**Sleep-transistor width for a prescribed delay penalty: parameters from one test block**

**Statement**

A logic block runs from a supply V. An n-channel sleep transistor, the footer, joins its virtual ground to true ground. The virtual ground lies at Vx above true ground. VL is the threshold of the logic and VH that of the footer. Write

u = V − VL, g = V − VH, k = μCox, A = W/L,

where μ is the mobility, Cox the gate capacitance per area, and W and L the footer's channel width and length. Let t₀ be the delay at Vx = 0 and t the delay with the footer in place. The delay penalty is p = t/t₀ − 1, and the fractional speed loss is s = 1 − t₀/t = p/(1 + p).

For a block current I, the required aspect ratio is

A = I / [k·s·u·(g − s·u/2)], with 0 < s·u < g. (1)

For s·u much smaller than 2g this becomes

A = I / [k·s·u·g]. (2)

Conversely, one footer of known A₁, with readings I, V₁ (the value of Vx), t₀ and t₁, determines both model parameters:

VL = V − V₁·t₁/(t₁ − t₀), (3)

k = I / [A₁·V₁·(g − V₁/2)]. (4)

The premises are:

- The delay is proportional to 1/(V − VL − Vx), with a fixed prefactor and a fixed VL.
- Vx is steady during switching.
- The footer has its gate at V and its source and body at ground. It obeys the gradual-channel square law with constant mobility.
- The current I is prescribed and is the same for every footer width considered.

**Problem**

A model low-voltage block has V = 0.6 V and VH = 0.45 V. The readings below are made up for this exercise and rounded as data are. The uncertainties are standard uncertainties of independent errors; V, VH and A₁ are taken as free of error.

| Quantity | Reading | Uncertainty |
|---|---|---|
| Aspect ratio A₁ | 1000 | none |
| Block current I | 1.22 mA | 0.01 mA |
| Virtual-ground voltage V₁ | 30.2 mV | 0.4 mV |
| Delay t₀, footer bypassed so that Vx = 0 | 2.013 ns | 0.004 ns |
| Delay t₁, footer in place | 2.187 ns | 0.004 ns |

Infer VL and k. Then find the aspect ratio A₂ that gives a delay penalty p₂ = 0.05 at the same current, with its uncertainty.

**Answer**

- VL = 220 mV, with standard uncertainty 13 mV.
- k = 0.299 mA/V², with standard uncertainty 0.0043 mA/V².
- A₂ = 1599, with standard uncertainty 47.

**Proof of the width formula**

The delay law gives t₀/t = (u − Vx)/u. Hence s = Vx/u, and the permitted rail voltage is Vx = s·u.

In the footer, let v be the channel potential, running from 0 at the source to Vx at the drain. The mobile charge per area has magnitude Cox(g − v). Integrating the drift current along the channel gives

I·L = W·μ·Cox·∫₀^Vx (g − v) dv,

and therefore

I = k·A·Vx·(g − Vx/2). (5)

The condition Vx < g keeps the channel inverted up to the drain. Inserting Vx = s·u and solving for A gives (1). Dropping s·u/2 beside g gives (2).

The ratio of (2) to (1) is 1 − s·u/(2g), so the linear formula gives the smaller width.

**Inference from the readings**

The measured speed loss is s₁ = 1 − t₀/t₁ = 0.0796. Since V₁ = s₁·u,

u = V₁/s₁ = 0.380 V,

which is (3) after subtraction from V. Equation (5), solved for k at the measured point, is (4).

The voltage reading is needed to separate the parameters. In the linear limit (2), the delays, the current and the aspect ratio fix the product k·u alone.

For the target, s₂ = p₂/(1 + p₂) = 0.0476, and the permitted rail voltage is V₂ = s₂·u = 18.1 mV. This is below g = 150 mV, so (1) applies and gives A₂. The linear formula (2) would give 1503, which is 6.0 % less.

The step from the test footer to the target follows (1), plotted here with (2) against the delay penalty p, at fixed I = 1.22 mA and g = 150 mV and with the inferred u and k. The required aspect ratio rises ever more steeply as the permitted penalty shrinks, and the linear formula lies below the full one throughout.

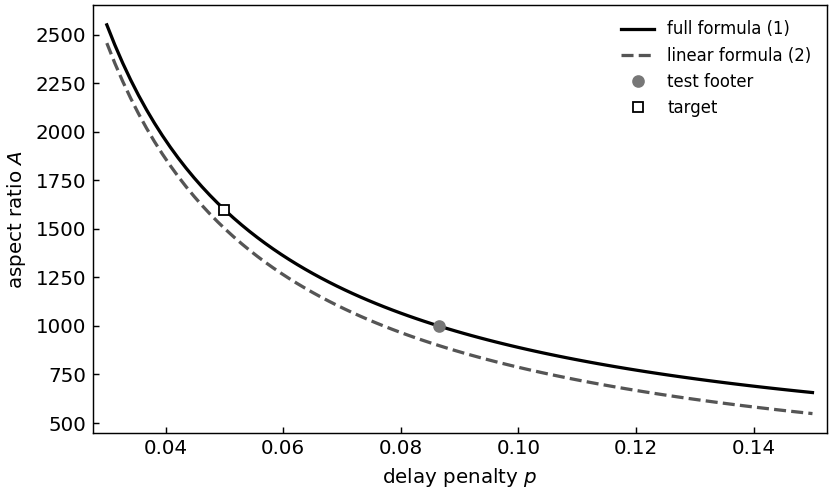

Solving (5) for Vx at A₂, with the inferred k, and inserting the root in the delay law returns the penalty p₂.

**How the errors carry through**

Errors are followed to first order. Differentiating s₁ = 1 − t₀/t₁ gives

δs₁/s₁ = (1/p₁)·(δt₁/t₁ − δt₀/t₀), with p₁ = t₁/t₀ − 1 = 0.0864.

The relative timing errors are thus multiplied by 1/p₁ = 11.6. From u = V₁/s₁,

δu/u = δV₁/V₁ − δs₁/s₁, and δVL = −δu.

The timing term contributes 3.1 % to u and the voltage term 1.3 %. Added in quadrature and multiplied by u, they give the stated uncertainty of VL.

For k, define the logarithmic slope of the footer's current–voltage relation:

b(v) = d ln[v(g − v/2)] / d ln v = (g − v)/(g − v/2).

Then, with b₁ = b(V₁),

δk/k = δI/I − b₁·δV₁/V₁.

The two terms, added in quadrature, give a relative uncertainty of 1.4 %.

The errors of u and k are correlated, because both contain δV₁. The error of A₂ must therefore be traced back to the readings. With b₂ = b(V₂), equation (1) gives

δA₂/A₂ = δI/I − δk/k − b₂·δu/u.

Substituting the two preceding results yields

δA₂/A₂ = b₂·δs₁/s₁ + (b₁ − b₂)·δV₁/V₁. (6)

The current error has cancelled. This also follows from dividing (5) at the two widths:

A₂/A₁ = V₁(g − V₁/2) / [V₂(g − V₂/2)].

The voltage error survives only through the difference of the slopes, b₁ − b₂ = −0.0478. In the linear limit both slopes tend to 1, this term vanishes, and A₂ = A₁·s₁/s₂.

The two terms of (6) contribute 2.9 % and 0.063 %. The delay readings therefore dominate the uncertainty of the width. In quadrature the total is 2.9 %. Treating the errors of I, k and u as independent would give 3.6 %, a larger value, because it discards the cancellations in (6).